# Why is the molecular conductance of a thin orifice $A\bar v/4$, whatever the pressure?

I let hydrogen pass through a thin round calibration orifice, 3 mm in diameter, between two vacuum chambers at room temperature. In the free-molecular regime I am told to use

$$C=A\sqrt{\frac{kT}{2\pi m}}=\frac{A\bar v}{4},\qquad Q=C\,(p_1-p_2).$$

How does this follow from kinetic theory? In particular, where does the factor $1/4$ come from, and why does the pressure drop out of $C$? What throughput do I get with 0.01 Pa on one side and 0.001 Pa on the other?

---

## Answer

Each chamber sends its own stream of molecules through the hole, at a rate proportional to its own pressure. The net flow is the difference of the two streams, so it is proportional to $p_1-p_2$, and the constant of proportionality depends on $A$, $T$ and $m$. The derivation counts one stream and then subtracts the other.

### Premises and conventions

1. **Thin hole.** A plane wall separates chambers 1 and 2. It has an opening of area $A$ and zero thickness. A molecule that reaches the opening from one side therefore passes to the other side, since there is no channel wall to send it back.

2. **Ideal gas at one temperature.** The gas has one species of molecular mass $m$, its translational motion is classical, and both chambers with their walls are at temperature $T$. In chamber $i$ the number density is $n_i$ and the pressure is $p_i=n_ikT$, with $k$ the Boltzmann constant.

3. **Undisturbed incoming streams.** Molecules that approach the opening from chamber $i$ have the density and velocity distribution of equilibrium gas in that chamber. This is the limit in which the hole is small compared with the chamber walls and the mean free path is long compared with the hole's diameter. In that limit the leak leaves the gas in each chamber at equilibrium, and collisions near the opening are left out, so neither stream alters the other.

4. **Sign and units of flow.** The $x$ axis is normal to the wall and points from chamber 1 to chamber 2. The net molecular rate $\dot N$ is counted positive in that direction. The throughput is defined as $Q=kT\,\dot N$. Because $pV=NkT$, this is the amount of $pV$ transferred per unit time at temperature $T$, with unit Pa m³/s. The conductance is defined by $Q=C(p_1-p_2)$.

### Step 1: the velocity distribution

At equilibrium the probability density of a molecule's velocity is the Maxwell distribution

$$f(\mathbf v)=\left(\frac{m}{2\pi kT}\right)^{3/2}\exp\!\left(-\frac{m(v_x^2+v_y^2+v_z^2)}{2kT}\right).$$

It also holds for a molecule such as H₂ that can rotate and vibrate. The energy is the sum of the centre-of-mass kinetic energy and an internal part, so the Boltzmann factor is a product, and summing over the internal states leaves the velocity factor unchanged.

The exponential is itself a product of three factors, one for each component. Integrating over $v_y$ and $v_z$ leaves the density of the normal component,

$$g(v_x)=\sqrt{\frac{m}{2\pi kT}}\;\exp\!\left(-\frac{m v_x^2}{2kT}\right),\qquad \int_{-\infty}^{\infty}g(v_x)\,dv_x=1.$$

### Step 2: counting the molecules that cross

Take the molecules of chamber 1 whose velocity lies in a small range $d^3v$ around $\mathbf v$, with $v_x>0$. During a short time $\Delta t$ each of them moves by $\mathbf v\,\Delta t$. Those that cross the opening in this time are the ones that start inside a slanted cylinder, whose base is the opening and whose side is parallel to $\mathbf v$ and has length $v\,\Delta t$.

The volume of a slanted cylinder is its base area times its height normal to the base. That height is $v_x\Delta t$, so the volume is $A v_x\Delta t$. The number of such molecules in it is

$$n_1\,A\,v_x\,\Delta t\;f(\mathbf v)\,d^3v .$$

Dividing by $\Delta t$ gives the rate for this velocity range. As $\Delta t\to0$ the cylinder shrinks onto the opening, so the rate depends on the incoming gas at the opening itself, which premise 3 specifies.

Now add all velocities that lead towards the opening. The components $v_y$ and $v_z$ take every value and integrate to one, while $v_x$ runs from $0$ to $\infty$:

$$\dot N_{1\to2}=n_1A\int_0^\infty v_x\,g(v_x)\,dv_x .$$

Molecules with $v_x<0$ are moving away from the opening and do not belong to this stream.

### Step 3: the integral

Put $a=m/(2kT)$. Since $\frac{d}{dv_x}e^{-av_x^2}=-2a\,v_xe^{-av_x^2}$,

$$\int_0^\infty v_x e^{-a v_x^2}\,dv_x=\left[-\frac{e^{-av_x^2}}{2a}\right]_0^\infty=\frac1{2a}=\frac{kT}{m}.$$

Multiplying by the prefactor of $g$ gives

$$\int_0^\infty v_x\,g(v_x)\,dv_x=\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}=\sqrt{\frac{kT}{2\pi m}} .$$

The one-way rate is therefore

$$\dot N_{1\to2}=n_1A\sqrt{\frac{kT}{2\pi m}} .$$

### Step 4: the same rate in terms of the mean speed

The mean speed $\bar v$ is the average of $v=|\mathbf v|$. A spherical shell in velocity space has volume $4\pi v^2\,dv$, so

$$\bar v=4\pi\left(\frac a\pi\right)^{3/2}\int_0^\infty v^3e^{-av^2}\,dv .$$

With $s=v^2$ and $ds=2v\,dv$ the integral becomes

$$\int_0^\infty v^3e^{-av^2}\,dv=\frac12\int_0^\infty s\,e^{-as}\,ds=\frac1{2a^2}.$$

Hence

$$\bar v=4\pi\,\frac{a^{3/2}}{\pi^{3/2}}\,\frac1{2a^2}=\frac{2}{\sqrt{\pi a}}=\sqrt{\frac{8kT}{\pi m}} .$$

Dividing by 4 means dividing by 16 under the root:

$$\frac{\bar v}{4}=\sqrt{\frac{8kT}{16\pi m}}=\sqrt{\frac{kT}{2\pi m}} .$$

This is the factor found in step 3, so $\dot N_{1\to2}=n_1A\bar v/4$.

### Step 5: where the 1/4 comes from

The factor can also be found from directions alone. Let $\theta$ be the angle between a molecule's velocity and the $x$ axis. In an isotropic gas the fraction of molecules with angle between $\theta$ and $\theta+d\theta$ is the solid angle of that ring divided by the full solid angle:

$$\frac{2\pi\sin\theta\,d\theta}{4\pi}=\frac12\sin\theta\,d\theta .$$

The normal velocity is $v\cos\theta$. Isotropy makes speed and direction independent, so the averages over them separate:

$$\frac{\dot N_{1\to2}}{A}=n_1\bar v\int_0^{\pi/2}\frac12\cos\theta\sin\theta\,d\theta=n_1\bar v\cdot\frac12\cdot\frac12=\frac{n_1\bar v}{4}.$$

One factor $1/2$ appears because half of the molecules move towards the wall. The other is the mean of $\cos\theta$ over that half of the directions. The Maxwell distribution was not needed for the $1/4$; it fixes the value of $\bar v$.

The same integrand gives the directions in which the molecules leave the hole. The fraction of the stream that emerges within an angle $\theta_0$ of the normal is

$$\frac{\int_0^{\theta_0}\cos\theta\sin\theta\,d\theta}{\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta}=\sin^2\theta_0 ,$$

so half of the stream emerges within $\theta_0=\pi/4$.

### Step 6: two streams and the conductance

The count for chamber 2 is the same with $n_2$ in place of $n_1$ and the opposite direction. By premise 3 the streams do not affect each other, so their rates subtract:

$$\dot N=\dot N_{1\to2}-\dot N_{2\to1}=A\,(n_1-n_2)\sqrt{\frac{kT}{2\pi m}} .$$

Insert $n_i=p_i/(kT)$, with the same $T$ on both sides, and multiply by $kT$:

$$Q=kT\,\dot N=A\sqrt{\frac{kT}{2\pi m}}\;(p_1-p_2).$$

Comparison with the definition $Q=C(p_1-p_2)$ gives

$$\boxed{\,C=A\sqrt{\frac{kT}{2\pi m}}=\frac{A\bar v}{4}\,}$$

### Why the pressure drops out

The number of molecules that cross is proportional to the density, and so is the pressure. Their ratio contains no density. What remains is an area times a velocity, which is a volume per unit time.

That volume has a direct meaning. If $p_2=0$, then $Q/p_1=C$: the orifice passes a volume $C$ of chamber-1 gas per unit time, measured at the pressure $p_1$, whatever $p_1$ is within the premises.

A second consequence concerns two closed chambers of volumes $V_1$ and $V_2$, held at $T$ and joined by the orifice. Let the flow be slow enough that the gas in each stays at equilibrium. From $p_iV_i=N_ikT$,

$$V_1\frac{dp_1}{dt}=-C(p_1-p_2),\qquad V_2\frac{dp_2}{dt}=+C(p_1-p_2).$$

Divide each equation by its volume and subtract. The difference $\Delta p=p_1-p_2$ obeys

$$\frac{d\,\Delta p}{dt}=-C\left(\frac1{V_1}+\frac1{V_2}\right)\Delta p ,$$

with the solution

$$\Delta p(t)=\Delta p(0)\,\exp\!\left[-C\left(\frac1{V_1}+\frac1{V_2}\right)t\right].$$

The decay is a single exponential because $C$ does not change as the pressures change.

### Why the temperature has to be uniform

Suppose the chambers are at different temperatures $T_1$ and $T_2$, with the other premises kept. Each stream then has its own temperature. Using $n_i=p_i/(kT_i)$ in the one-way rate gives

$$\dot N=\frac{A}{\sqrt{2\pi mk}}\left(\frac{p_1}{\sqrt{T_1}}-\frac{p_2}{\sqrt{T_2}}\right).$$

The net flow now vanishes at $p_1/p_2=\sqrt{T_1/T_2}$ and not at equal pressures. At equal pressures molecules flow from the colder chamber to the hotter one. A law of the form $C(p_1-p_2)$ cannot describe this, since it gives zero flow at $p_1=p_2$.

Keeping $T$ uniform also requires heat from the walls. Fast molecules reach the opening more often, so the speeds in the stream are weighted by an extra factor $v$. The mean translational energy of a crossing molecule is

$$\frac{\int_0^\infty \frac12mv^2\;v^3e^{-av^2}\,dv}{\int_0^\infty v^3e^{-av^2}\,dv}=\frac m2\cdot\frac{1/a^3}{1/(2a^2)}=\frac ma=2kT ,$$

while the mean in the gas is $\frac32kT$. For each net molecule transferred, the walls of the chamber that loses gas must supply $\frac12kT$, and those of the chamber that gains it must take up the same amount. The internal energy does not enter this balance, because it is independent of the velocity and its mean is the same in the stream as in the gas.

### Your orifice

The data are H₂ with $m=$ 2.016 amu, a temperature of 296 K, a hole of diameter $D=$ 3 mm, and pressures of 0.01 Pa and 0.001 Pa. The hole is treated as having zero thickness.

**Regime.** For hard spheres of diameter $d$ the equilibrium mean free path is $\lambda=kT/(\sqrt2\,\pi d^2p)$. With an assumed model diameter $d=$ 0.3 nm, chamber 1 has $\lambda=$ 1.02 m, which is 341 times the diameter of the hole. Chamber 2 has the lower pressure and so the longer mean free path. In this model both sides meet the mean-free-path condition of premise 3. The assumed diameter does not enter the conductance.

**Area.** $A=\pi D^2/4=$ 7.07 mm².

**Mean speed.** $\bar v=\sqrt{8kT/(\pi m)}=$ 1760 m/s.

**Conductance.** $C=A\bar v/4=$ 0.00312 m³/s, or 3120 cm³/s.

**Throughput.** The pressure difference is 0.00900 Pa, so $Q=C(p_1-p_2)=$ 2.80 × 10⁻⁵ Pa m³/s from chamber 1 to chamber 2.

**Molecules.** Dividing by $kT$ gives a net rate $\dot N=$ 6.86 × 10¹⁵ molecules per second. It is the difference between a forward stream of 7.62 × 10¹⁵ per second and a backward stream of 7.62 × 10¹⁴ per second.

$p_1$ is varied in the plot of the two streams and their difference, while $p_2=$ 0.001 Pa, $T=$ 296 K and $D=$ 3 mm are held fixed. The forward stream grows in proportion to $p_1$, the backward stream stays constant, and the net rate changes sign at $p_1=p_2$. The net rate is a straight line whose constant slope is $C/(kT)$, so the same $C$ applies at every pressure shown.

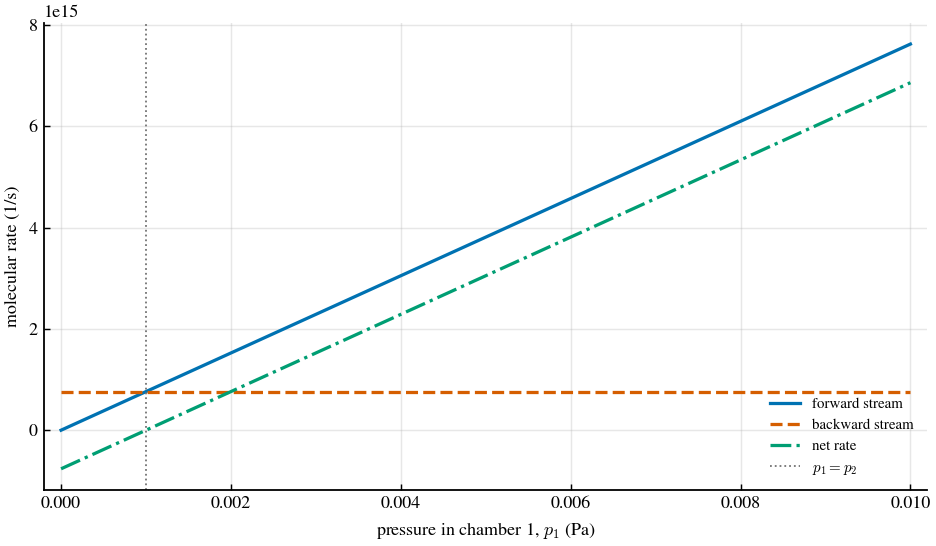

